I treat an isotropic, transparent, non-magnetic fluid of one molecular species, held at constant pressure. I use SI units. The index $n>1$ is real, refers to vacuum, and is taken at a fixed vacuum wavelength. The molecular polarisability $\alpha$ is defined by $p=\alpha E_{\mathrm{loc}}$, where $p$ is the induced dipole moment and $E_{\mathrm{loc}}$ is the field acting on the molecule. I hold $\alpha$ constant as the temperature $T$ changes.

\subsection*{Problem 1. The field that acts on a molecule}

A macroscopic field $E$ along $z$ produces a uniform polarisation $P$ along $z$. I cut out a sphere around one molecule, with a radius large against the molecular spacing and small against the wavelength. Find $E_{\mathrm{loc}}$ at its centre, on the premise that the other molecules inside the sphere contribute zero mean field there.

\textbf{Solution.} I freeze the polarisation outside the sphere. Cutting out the sphere then adds to $E$ the field of the bound charge on the cavity wall. The normal pointing out of the fluid points towards the centre, so at polar angle $\theta$ the surface charge density is
\begin{equation}
\sigma(\theta)=-P\cos\theta .
\end{equation}
A wall element of area $a^2\,d\Omega$ at radius $a$ gives the centre a field along $-\hat r$, whose $z$ component carries a factor $-\cos\theta$. The two minus signs cancel and so does $a^2$:
\begin{equation}
E_{\mathrm{wall}}=\frac{P}{4\pi\varepsilon_0}\,2\pi\int_0^{\pi}\cos^2\theta\,\sin\theta\,d\theta
=\frac{P}{3\varepsilon_0}.
\end{equation}
The integral equals $2/3$. With zero mean field from the neighbours inside,
\begin{equation}
E_{\mathrm{loc}}=E+\frac{P}{3\varepsilon_0}.
\label{eq:local}
\end{equation}

\subsection*{Problem 2. From polarisability to index}

The fluid has $N$ molecules per unit volume. Use \eqref{eq:local} to relate $n$ to $N\alpha$, and solve for $n$.

\textbf{Solution.} The polarisation is $P=N\alpha E_{\mathrm{loc}}$. I define the dimensionless number
\begin{equation}
x=\frac{N\alpha}{3\varepsilon_0},\qquad 0<x<1 .
\end{equation}
Inserting \eqref{eq:local} gives $P=3\varepsilon_0xE+xP$, and hence
\begin{equation}
P=\frac{3x}{1-x}\,\varepsilon_0E .
\end{equation}
In a non-magnetic medium $P=\varepsilon_0(n^2-1)E$. Comparing the two expressions,
\begin{equation}
n^2-1=\frac{3x}{1-x},\qquad n^2+2=\frac{3}{1-x}.
\end{equation}
Their quotient is the Lorentz--Lorenz relation,
\begin{equation}
\frac{n^2-1}{n^2+2}=x=\frac{N\alpha}{3\varepsilon_0},
\label{eq:LL}
\end{equation}
and the positive root for the index is
\begin{equation}
n=\sqrt{\frac{1+2x}{1-x}} .
\label{eq:nx}
\end{equation}

\subsection*{Problem 3. Response of the index to density}

Find $N\,dn/dN$ at constant $\alpha$, written in terms of $n$ alone.

\textbf{Solution.} I differentiate the left side of \eqref{eq:LL}:
\begin{equation}
\frac{dx}{dn}=\frac{2n(n^2+2)-2n(n^2-1)}{(n^2+2)^2}=\frac{6n}{(n^2+2)^2}.
\end{equation}
At constant $\alpha$, $x$ is proportional to $N$, so $N\,dn/dN=x\,dn/dx$. Therefore
\begin{equation}
N\frac{dn}{dN}=\frac{n^2-1}{n^2+2}\,\frac{(n^2+2)^2}{6n}
=\frac{(n^2-1)(n^2+2)}{6n}\equiv G(n).
\label{eq:G}
\end{equation}
Since $n>1$, $G$ is positive: compression raises the index.

\subsection*{Problem 4. The thermo-optic coefficient}

The volumetric expansion coefficient is $\beta=V^{-1}(\partial V/\partial T)_p$. Find $dn/dT$ at constant pressure.

\textbf{Solution.} A fixed number $M$ of molecules fills the volume $V$, so $N=M/V$ and
\begin{equation}
\frac{dN}{dT}=-\frac{M}{V^2}\frac{dV}{dT}=-\beta N .
\label{eq:dN}
\end{equation}
With $\alpha$ constant, temperature enters $n$ through $N$ alone. The chain rule with \eqref{eq:G} gives
\begin{equation}
\boxed{\;\frac{dn}{dT}=-\beta\,\frac{(n^2-1)(n^2+2)}{6n}\;}
\label{eq:main}
\end{equation}
For $\beta>0$ the coefficient is negative: the fluid expands on heating, and fewer molecules per unit volume give a lower index.

\subsection*{Problem 5. A finite temperature step}

Let $\beta$ be constant over a step $\tau$ from a reference state with index $n_0$. Find $n(\tau)$ in closed form and its expansion to second order in $\tau$.

\textbf{Solution.} Integrating \eqref{eq:dN} gives $N=N_0e^{-\beta\tau}$. The variable $x$ follows the same law,
\begin{equation}
x(\tau)=\frac{n_0^2-1}{n_0^2+2}\,e^{-\beta\tau},
\label{eq:xtau}
\end{equation}
and \eqref{eq:nx} then yields $n(\tau)$. For the expansion I write \eqref{eq:main} as $dn/d\tau=-\beta G(n)$ and differentiate once more:
\begin{equation}
\frac{d^2n}{d\tau^2}=-\beta G'(n)\frac{dn}{d\tau}=\beta^2G(n)G'(n).
\end{equation}
From $G=(n^3+n-2/n)/6$ I get
\begin{equation}
G'(n)=\frac{1}{6}\left(3n^2+1+\frac{2}{n^2}\right),
\end{equation}
so that
\begin{equation}
n(\tau)=n_0-\beta G(n_0)\,\tau+\tfrac12\beta^2G(n_0)G'(n_0)\,\tau^2+O(\tau^3).
\label{eq:second}
\end{equation}
Both $G$ and $G'$ are positive, so the quadratic term raises the index above its tangent line for either sign of $\tau$.

\subsection*{Problem 6. From index to wavefront}

The fluid fills a plane-parallel gap of fixed thickness $d$ between a flat lens face and the wafer. Its temperature is uniform, and the waves arriving from the lens stay unchanged. Find how fast the optical path at the pupil edge changes with temperature, relative to the path on axis. The numerical aperture is $A<n$.

\textbf{Solution.} A plane wave at angle $\theta$ in the fluid has $s=n\sin\theta$. Continuity of the transverse wavevector at the flat lens face keeps $s$ fixed when $n$ changes. The phase accumulated along the normal, expressed as a length, is
\begin{equation}
W(s)=d\sqrt{n^2-s^2}.
\end{equation}
At fixed $s$ and $d$,
\begin{equation}
\frac{\partial W}{\partial n}=\frac{n\,d}{\sqrt{n^2-s^2}}=\frac{d}{\cos\theta}.
\end{equation}
I subtract the axial value, $s=0$, from the edge value, $s=A$:
\begin{equation}
\frac{d}{dT}\bigl[W(A)-W(0)\bigr]
=d\left(\frac{1}{\sqrt{1-A^2/n^2}}-1\right)\frac{dn}{dT}.
\label{eq:wave}
\end{equation}
The bracket is positive, so the edge-to-axis difference has the same sign of response as the index.

\subsection*{Problem 7. A model perfluoropolyether at 157 nm}

I model a perfluoropolyether immersion fluid at a vacuum wavelength of 157 nm by an assumed index $n=1.37$ and an assumed expansion coefficient $\beta=0.0010\ \mathrm{K^{-1}}$. Find its thermo-optic coefficient, check the linear law over a step of 10 K, and find the temperature change that uses up a given wavefront budget. The gap is assumed to be 1 mm thick, the numerical aperture is assumed to be 1.2, and the assumed budget for the edge-to-axis path change, without refocusing, is 1 nm.

\textbf{Solution.} The density response \eqref{eq:G} is $G=0.4136$. Multiplying by $-\beta$ as in \eqref{eq:main},
\begin{equation}
\frac{dn}{dT}=-0.000414\ \mathrm{K^{-1}} .
\end{equation}

For a rise of 10 K the linear law gives an index change of $-0.004136$. The closed form, \eqref{eq:xtau} inserted in \eqref{eq:nx}, gives $-0.004109$. The closed form yields the smaller drop, in line with the positive quadratic term in \eqref{eq:second}, which contributes $0.000027$.

For the wavefront, the edge ray has $\cos\theta=0.482$ in the fluid. Equation \eqref{eq:wave} then gives
\begin{equation}
\frac{d}{dT}\bigl[W(A)-W(0)\bigr]=-444\ \mathrm{nm\,K^{-1}},
\end{equation}
which is $-2.83$ vacuum wavelengths per kelvin. Dividing the budget by the magnitude of this rate, I obtain the permitted uniform temperature change of the layer:
\begin{equation}
|\delta T|=0.00225\ \mathrm{K}.
\end{equation}
These numbers belong to the model fluid and gap. At fixed $n$, $A$ and budget, \eqref{eq:main} and \eqref{eq:wave} make the permitted change inversely proportional to $\beta d$, so halving the gap doubles it.

Dividing the budget by the magnitude of the rate \eqref{eq:wave} gives the permitted change $|\delta T|$, plotted here against the numerical aperture for gaps of 1 mm and 0.5 mm, with $n=1.37$, $\beta=0.0010\ \mathrm{K^{-1}}$ and a budget of 1 nm held fixed. The permitted change shrinks as the aperture grows, and on the logarithmic scale it falls most steeply as $A$ approaches $n$. The thinner gap allows twice the change at every aperture.

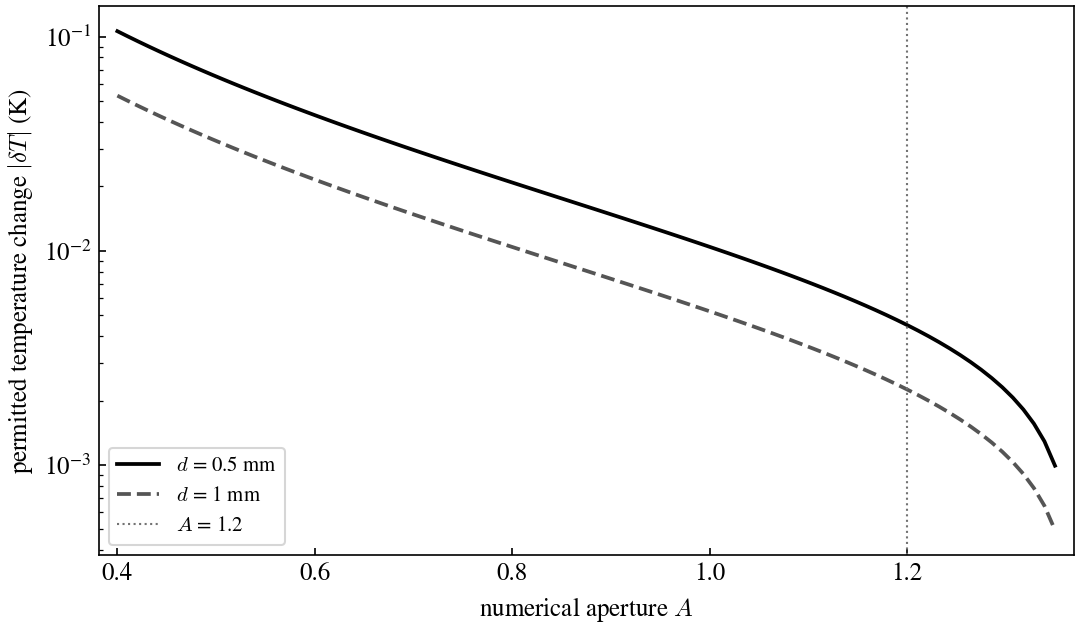

